# Donor binding in a logarithmic two-dimensional potential

An electron of isotropic effective mass $m$ moves in a thin semiconductor sheet around a fixed donor of charge $+e$ in the same plane. Two basis functions are enough to obtain a trial binding energy in closed form and to see how a dielectric on one face changes it.

## 1. The potential

Let $\kappa$ be the mean of the relative permittivities above and below the sheet. The screening length $r_0$ is defined by the Fourier transform of the potential energy,

$$\tilde W(q)=-\frac{e^2}{2\varepsilon_0\,q(\kappa+r_0q)},\qquad U=\frac{e^2}{4\pi\varepsilon_0r_0}.$$

The energy zero is the electron at rest infinitely far from the donor. Write $1/(\kappa+r_0q)$ as an integral over exponentials in $q$ and use $\int_0^\infty J_0(qr)e^{-qs}dq=1/\sqrt{r^2+s^2}$. With $x=\kappa r/r_0$, this gives

$$W(r)=-U\int_0^\infty\frac{e^{-xt}}{\sqrt{1+t^2}}\,dt=-U\int_0^\infty e^{-v}\,\mathrm{asinh}(v/x)\,dv .$$

The second form follows by partial integration and $v=xt$.

**Predict:** what does $W$ become when $x$ is small?

For large argument $\mathrm{asinh}\,z\to\ln 2z$, and $\int_0^\infty e^{-v}\ln v\,dv=-\gamma$, where $\gamma$ is Euler's constant. Hence

$$W(r)\to W_{\log}(r)=U\left[\ln\frac{\kappa r}{2r_0}+\gamma\right].$$

The environment constant $\kappa$ now enters as an additive energy, the same at every $r$.

## 2. One basis function

Take $\varphi_1=e^{-r/a}$. Its normalised radial density is $(4r/a^2)e^{-2r/a}$, so

$$\langle T\rangle=\frac{\hbar^2}{2ma^2},\qquad \langle\ln r\rangle=\ln\frac a2+1-\gamma .$$

The energy in the logarithmic potential is therefore

$$E(a)=\frac{\hbar^2}{2ma^2}+U\left[\ln\frac{\kappa a}{4r_0}+1\right].$$

**Predict:** does the best radius depend on $\kappa$?

It does not, because $\kappa$ adds a constant to $E(a)$. Setting $dE/da=-\hbar^2/(ma^3)+U/a=0$ gives

$$a=\frac{\hbar}{\sqrt{mU}}.$$

This is the minimum, since $E$ rises both for $a\to0$ and for $a\to\infty$. There $\langle T\rangle=U/2$, and the binding energy $E_b=-E$ is

$$\boxed{E_b=U\left[\ln\frac{4r_0}{\kappa a}-\frac32\right]}$$

## 3. A second basis function

Keep this $a$ and add $\varphi_2=(r/a)e^{-r/a}$. Measure lengths in $a$ and energies in $U$, and set $C=\ln[4r_0/(\kappa a)]$. Leaving out the common angular factor $2\pi$, the radial integrals give the overlap matrix $S$ and the Hamiltonian matrix $H=M-CS$:

$$S=\frac18\begin{pmatrix}2&2\\2&3\end{pmatrix},\qquad M=\frac18\begin{pmatrix}3&3\\3&6\end{pmatrix}.$$

**Predict:** by how much does the second function lower the ground energy?

Write the eigenvalues of $H$ as $\mu-C$. The condition $\det(M-\mu S)=0$ reads

$$(3-2\mu)(6-3\mu)-(3-2\mu)^2=(3-2\mu)(3-\mu)=0 .$$

The roots are $\mu=3/2$ and $\mu=3$. The lower one reproduces the boxed result, so the energy is not lowered at all. The reason is that $\varphi_2$ is proportional to $\partial\varphi_1/\partial a$: the condition $dE/da=0$ already removes the coupling between $\varphi_1$ and this change of shape.

**Predict:** what happens to the two levels when $\kappa$ changes from $\kappa_1$ to $\kappa_2$?

The matrix $H$ changes by $\ln(\kappa_2/\kappa_1)\,S$. Both levels move by the same energy, and their eigenvectors stay fixed. For the ground level,

$$\Delta E_b=-U\ln\frac{\kappa_2}{\kappa_1}.$$

The general statement has the same form. In the logarithmic potential the full Hamiltonian changes by $U\ln(\kappa_2/\kappa_1)$ times the identity, so every eigenvalue shifts by this amount, whatever the number of basis functions.

## 4. Numbers for a model channel

Consider a model monolayer channel with assumed $r_0$ = 5 nm and assumed mass $m$ = 0.5 $m_e$. First both faces adjoin vacuum, so $\kappa_1=1$. Then one face rests on a dielectric of assumed relative permittivity 3, which gives $\kappa_2$ = 2.0.

The energy scale is $U$ = 288 meV and the orbital radius is $a$ = 0.727 nm in both environments.

| Environment | $\kappa a/r_0$ | $C$ | $E_b$ (meV) |
|---|---:|---:|---:|
| vacuum on both faces | 0.145 | 3.31 | 522 |
| dielectric on one face | 0.291 | 2.62 | 323 |

The dielectric changes the binding energy by −200 meV, which is $-U\ln(\kappa_2/\kappa_1)$.

## 5. Comparison with the full screened potential

**Predict:** does replacing $W$ by its logarithmic form make the attraction too strong or too weak?

The missing attraction, in units of $U$, is

$$\delta(x)=\int_0^\infty e^{-v}g(v/x)\,dv,\qquad g(z)=\mathrm{asinh}\,z-\ln2z .$$

Since $g>0$, the logarithmic form is too weak. Substituting $v=xz$ and using $\int_0^\infty g\,dz=1$ gives a bound on both sides:

$$0<\delta(x)<x=\frac{\kappa r}{r_0}.$$

In the trial state $\langle r\rangle=a$, so the mean error of the potential energy lies between 0 and $U\kappa a/r_0$. The logarithmic regime is therefore $\kappa a\ll r_0$; the environment constant belongs in the condition.

The full potential can be averaged over the same state. With $\lambda=\kappa a/(2r_0)$,

$$\langle W\rangle=-U F(\lambda),\qquad F(\lambda)=\int_0^\infty\frac{dt}{\sqrt{1+t^2}\,(1+\lambda t)^2}.$$

With $\langle T\rangle=U/2$, the trial binding energy becomes $B=U[F(\lambda)-1/2]$.

| Environment | Logarithmic $E_b$ (meV) | Full-potential $B$ (meV) |
|---|---:|---:|
| vacuum on both faces | 522 | 558 |
| dielectric on one face | 323 | 388 |

By the variational principle, the ground-state binding energy in the full potential is at least $B$, and $B>E_b$. The boxed formula is thus a lower bound on the binding energy of this two-dimensional effective-mass model.

**Predict:** is the shift caused by the dielectric larger or smaller in the full potential?

The function $g$ decreases with $z$, because $g'(z)=1/\sqrt{1+z^2}-1/z<0$. The missing attraction $\delta$ therefore grows with $\kappa$ and offsets part of the logarithmic loss. At fixed $a$ the full potential gives a change of −170 meV, smaller in magnitude than the logarithmic −200 meV. As $\kappa a/r_0\to0$ for both environments, $\delta$ vanishes and the two shifts, measured in units of $U$, agree.

The logarithmic binding energy $E_b$ is compared with the full-potential value $B$ as $\kappa$ varies, with $r_0$ = 5 nm, $m$ = 0.5 $m_e$ and $a$ = 0.727 nm held fixed. Both fall as $\kappa$ grows, but $B$ falls more slowly, so the gap between the curves widens.

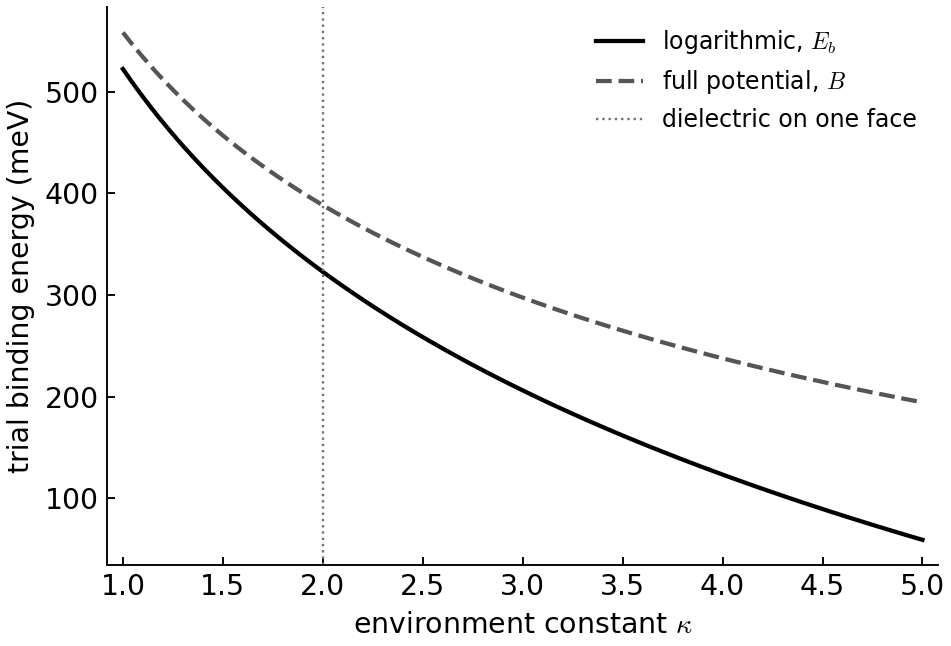

## Check yourself

Suppose the dielectric is replaced so that $\kappa$ doubles once more, with $r_0$ and $m$ unchanged. What do $a$ and the logarithmic $E_b$ do?

**Answer:** $a$ stays the same and $E_b$ changes by $-U\ln2$, which is −200 meV here. The ratio $\kappa a/r_0$ doubles to 0.582, so the bound on the error of the logarithmic potential energy doubles as well.